\section*{Outdiffusion at fixed layer thickness}

\textbf{Conventions.} The axis $x$ is fixed to the crystal and points along growth. The interface is at $x=0$. At $t=0$ the substrate, $x<0$, holds a uniform dopant concentration $C_0$, and an undoped layer begins to grow. The substrate is treated as infinitely deep. The diffusivity $D$ is the same in substrate and layer and independent of concentration. During one growth run the temperature $T$ and the growth rate $v$ are constant. Subscripts $x$, $t$, $X$, $s$, $y$ on functions denote partial derivatives. Activation energies are per particle, and $k_B$ is the Boltzmann constant.

\subsection*{Problem 1. Length after a given time}

Ignore the growing surface and let the crystal fill all $x$. Find the dopant profile at time $t$, its slope at the interface, and the dose that has crossed the interface.

\textbf{Solution.} The diffusion equation $C_t=DC_{xx}$ spreads each plane source into a Gaussian of unit area. Summing over the sources in $x'<0$ gives
\begin{equation}
C(x,t)=C_0\int_{-\infty}^{0}\frac{e^{-(x-x')^2/4Dt}}{\sqrt{4\pi Dt}}\,dx'
=\frac{C_0}{2}\,\mathrm{erfc}\!\left(\frac{x}{L}\right),
\qquad L=2\sqrt{Dt}.
\label{eq:erfc}
\end{equation}
This fixes the convention for the outdiffusion length $L$. The slope at the interface and the dose per area beyond it are
\begin{equation}
C_x(0,t)=-\frac{C_0}{\sqrt{\pi}\,L},
\qquad
Q=\int_0^\infty C\,dx=\frac{C_0L}{2\sqrt{\pi}} .
\label{eq:slope}
\end{equation}
A shorter $L$ makes the interface steeper and the transferred dose smaller. Sharpness is therefore measured by $L$.

\subsection*{Problem 2. The growing surface}

The layer reaches thickness $W$ at rate $v$. No dopant enters or leaves through the surface $x=vt$. Show that the final profile at fixed $W$ depends on $D$ and $v$ through $D/v$ alone, and bound its difference from the erfc profile of Problem 1.

\textbf{Solution.}

\textit{Boundary condition.} The excess dose $\int_{-\infty}^{vt}[C-C_0\Theta(-x)]\,dx$ is conserved, where $\Theta$ is the unit step. Its time derivative, with the diffusion equation inserted, gives
\begin{equation}
vC+DC_x=0\qquad\mbox{at }x=vt .
\end{equation}

\textit{Scaling.} Put $X=vx/D$, $s=v^2t/D$ and $c=C/C_0$. Then
\begin{equation}
c_s=c_{XX}\quad (X<s),\qquad c+c_X=0\quad (X=s),\qquad c=1\quad (s=0,\ X<0).
\label{eq:scaled}
\end{equation}
No parameter is left. Growth ends at $t=W/v$, where
\begin{equation}
s=P=\frac{vW}{D},\qquad X=P\,\frac{x}{W}.
\end{equation}
At fixed $W$ the final profile $c(x)$ thus depends on $D$ and $v$ through $D/v$ alone.

\textit{Continuation beyond the surface.} Extend the diffusion problem to all $X$, with fictitious initial data $g(X)$ for $X>0$ chosen to satisfy the boundary condition. The combination $w=c+c_X$ also obeys the diffusion equation. With $y=X-s$ and
\begin{equation}
w=e^{-y/2-s/4}\,u(y,s)
\end{equation}
one finds $u_s=u_{yy}$. If $u$ is odd in $y$ at the start, it stays odd and vanishes at $y=0$, which is the surface.

For $X<0$ the initial data give $w=1$, so $u=e^{X/2}$. Oddness then requires $u=-e^{-X/2}$ for $X>0$, that is
\begin{equation}
g'+g=-e^{-X}\quad\Rightarrow\quad g=(A-X)e^{-X}.
\end{equation}
A jump of $c$ at $X=0$ would put an even delta function into $u$. Continuity excludes it and sets $A=1$.

\textit{Exact profile.} With the Gaussian $G(X,s)=e^{-X^2/4s}/\sqrt{4\pi s}$ the solution is
\begin{equation}
c=\frac12\,\mathrm{erfc}\!\left(\frac{X}{2\sqrt s}\right)+K,
\qquad
K=\int_0^\infty(1-\xi)e^{-\xi}\,G(X-\xi,s)\,d\xi .
\label{eq:K}
\end{equation}
Carrying out the integral gives
\begin{equation}
K=-\sqrt{\frac{s}{\pi}}\;e^{-X^2/4s}
+\frac{1+2s-X}{2}\,e^{s-X}\,\mathrm{erfc}\!\left(\frac{2s-X}{2\sqrt s}\right).
\end{equation}

\textit{Bound.} Since $(1-\xi)e^{-\xi}$ is the derivative of $\xi e^{-\xi}$, integration by parts turns (\ref{eq:K}) into
\begin{equation}
K=\int_0^\infty \xi e^{-\xi}\,G_X(X-\xi,s)\,d\xi .
\end{equation}
The magnitude of $G_X$ is largest at $|X|=\sqrt{2s}$, where it equals $1/(s\sqrt{8\pi e})$. The weight $\xi e^{-\xi}$ is positive and integrates to 1. At the end of growth, $s=P$, so
\begin{equation}
\left|\frac{C}{C_0}-\frac12\,\mathrm{erfc}\!\left(\frac{x}{L}\right)\right|
\le\frac{1}{P\sqrt{8\pi e}}
=\frac{L^2}{4W^2\sqrt{8\pi e}},
\qquad
L=2\sqrt{\frac{DW}{v}} .
\label{eq:bound}
\end{equation}
The last equality uses $P=4W^2/L^2$. For $L\ll W$ the profile is the erfc profile with diffusion time $W/v$.

\subsection*{Problem 3. Apparent activation energy}

At fixed gas feed let
\begin{equation}
D=D_0e^{-E_D/k_BT},\qquad v=v_0e^{-E_g/k_BT},
\label{eq:arr}
\end{equation}
with constant $D_0$, $v_0$, $E_D$ and $E_g$. Here $E_g$ is the activation energy of growth. Find the apparent activation energy of $L$ at fixed $W$ and the condition under which cooler growth sharpens the interface.

\textbf{Solution.} Define the apparent activation energy by
\begin{equation}
E_L=-\frac{d\ln L}{d(1/k_BT)} .
\end{equation}
Inserting (\ref{eq:arr}) into $L=2\sqrt{DW/v}$ gives
\begin{equation}
L=2\sqrt{\frac{D_0W}{v_0}}\;
\exp\!\left(-\frac{E_D-E_g}{2k_BT}\right),
\qquad
E_L=\frac{E_D-E_g}{2}.
\label{eq:EL}
\end{equation}
The factor $1/2$ comes from the square root. The minus sign before $E_g$ comes from the growth time: cooling lowers $D$ but lengthens $W/v$. The temperature derivative is
\begin{equation}
\frac{1}{L}\frac{dL}{dT}=\frac{E_D-E_g}{2k_BT^2}.
\label{eq:sens}
\end{equation}
Three cases follow:
\begin{itemize}
\item $E_D>E_g$: cooling shortens $L$ and sharpens the interface.
\item $E_D=E_g$: $L$ does not depend on temperature.
\item $E_D<E_g$: cooling lengthens $L$, because the added growth time outweighs the slower diffusion.
\end{itemize}
At fixed time instead of fixed thickness, $L=2\sqrt{Dt}$ has the apparent activation energy $E_D/2$. The two comparisons differ by $E_g/2$.

\subsection*{Problem 4. Temperature limit and growth time}

Let $L_r$ be the outdiffusion length at a reference temperature $T_r$, and let $E_D>E_g>0$. Find the highest temperature at which $L$ does not exceed a limit $L_m$. Then find how the growth time changes as $L$ is reduced by cooling.

\textbf{Solution.} Taking the ratio of (\ref{eq:EL}) at two temperatures removes the prefactors:
\begin{equation}
\frac{L(T)}{L_r}=\exp\!\left[-\frac{E_D-E_g}{2k_B}
\left(\frac1T-\frac1{T_r}\right)\right].
\label{eq:ratio}
\end{equation}
Here $L$ rises with $T$. Setting $L=L_m$ gives the limiting temperature $T_m$:
\begin{equation}
\frac{1}{T_m}=\frac{1}{T_r}+\frac{2k_B}{E_D-E_g}\,\ln\frac{L_r}{L_m},
\label{eq:Tm}
\end{equation}
provided the right side is positive.

The growth time $t_g=W/v$ varies as $e^{E_g/k_BT}$. Eliminating $T$ between $t_g$ and $L$ yields
\begin{equation}
\frac{t_g(T)}{t_g(T_r)}=\left(\frac{L_r}{L(T)}\right)^{2E_g/(E_D-E_g)} .
\label{eq:price}
\end{equation}
The exponent grows without bound as $E_g$ approaches $E_D$ from below. A given gain in sharpness then costs an ever larger factor in time.

\subsection*{Problem 5. GeH$_4$ growth over P-doped Ge}

An undoped Ge layer of thickness $W=$ 100 nm is grown from GeH$_4$ over P-doped Ge between 350 and 400 $^\circ$C. Use a model with these assumed parameters:
\begin{itemize}
\item at the reference temperature of 375 $^\circ$C, a P diffusivity of 0.01 nm$^2$/s and a growth rate of 0.2 nm/s;
\item activation energies $E_D=$ 2.8 eV and $E_g=$ 1.0 eV.
\end{itemize}
The premises of Problems 1 to 3 hold throughout the temperature range. Find (a) the apparent activation energy and the lengths across the range, (b) the effect of the growth time on the gain from cooling, and (c) the highest temperature for $L\le$ 3 nm.

\textbf{Solution.}

\textit{(a) Lengths.} From (\ref{eq:EL}), $E_L=$ 0.900 eV. It is positive, so cooling sharpens the interface. Absolute temperatures are the Celsius values plus 273.15 K. At the reference temperature,
\begin{equation}
L_r=2\sqrt{\frac{D_rW}{v_r}},
\end{equation}
which is 4.47 nm. Here $D_r$ and $v_r$ are the reference diffusivity and growth rate. Equations (\ref{eq:arr}) and (\ref{eq:ratio}) supply the other entries. The last column is the depth $x_r$ at which the erfc profile has fallen to the fraction 0.01 of $C_0$. It is 1.64 times $L$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ ($^\circ$C) & $v$ (nm/s) & $W/v$ (s) & $L$ (nm) & $x_r$ (nm)\\
\hline
350 & 0.0975 & 1030 & 2.34 & 3.85\\
375 & 0.2 & 500 & 4.47 & 7.36\\
400 & 0.389 & 257 & 8.14 & 13.4\\
\hline
\end{tabular}
\end{center}

The error bound (\ref{eq:bound}) is largest at the hottest growth, where $L$ is longest. There it is 0.020 \% of $C_0$, less than a tenth of the fraction used to define $x_r$. The erfc profile therefore serves across the whole range.

Near the reference temperature, (\ref{eq:sens}) gives a relative change of $L$ of 2.49 \% per kelvin.

\textit{(b) Effect of growth time.} Cooling from 400 to 350 $^\circ$C lowers $D$ by a factor of 48.1 and lengthens the growth by a factor of 3.99. The length falls by the square root of the quotient of these factors, which is 3.47. At fixed time it would fall by a factor of 6.93. The longer growth takes back part of the gain but does not reverse it, because $E_D>E_g$.

At fixed thickness, $L$ changes less with temperature than at fixed time, as the figure shows for $W=$ 100 nm and for a constant time of 500 s. The curves cross at 375 $^\circ$C, where growing the layer takes just this time. Below the crossing the longer growth keeps $L$ above its fixed-time value, yet both lengths still fall on cooling.

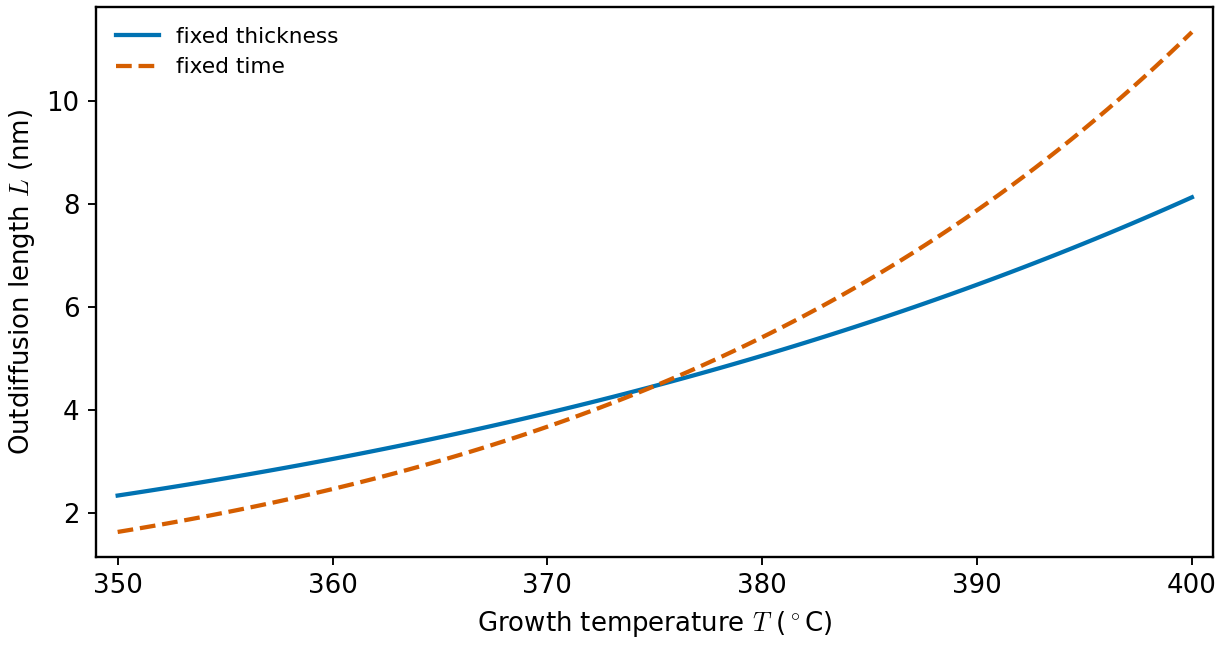

\textit{(c) Temperature limit.} Equation (\ref{eq:Tm}) with $L_m=$ 3 nm gives $T_m=$ 632.5 K, or 359.3 $^\circ$C. This lies inside the given range. By (\ref{eq:price}) the growth then takes 779 s, compared with 500 s at the reference temperature.

For this model, cooler growth at fixed thickness gives the sharper interface, with
\begin{equation}
L\propto\exp\!\left(-\frac{E_D-E_g}{2k_BT}\right).
\end{equation}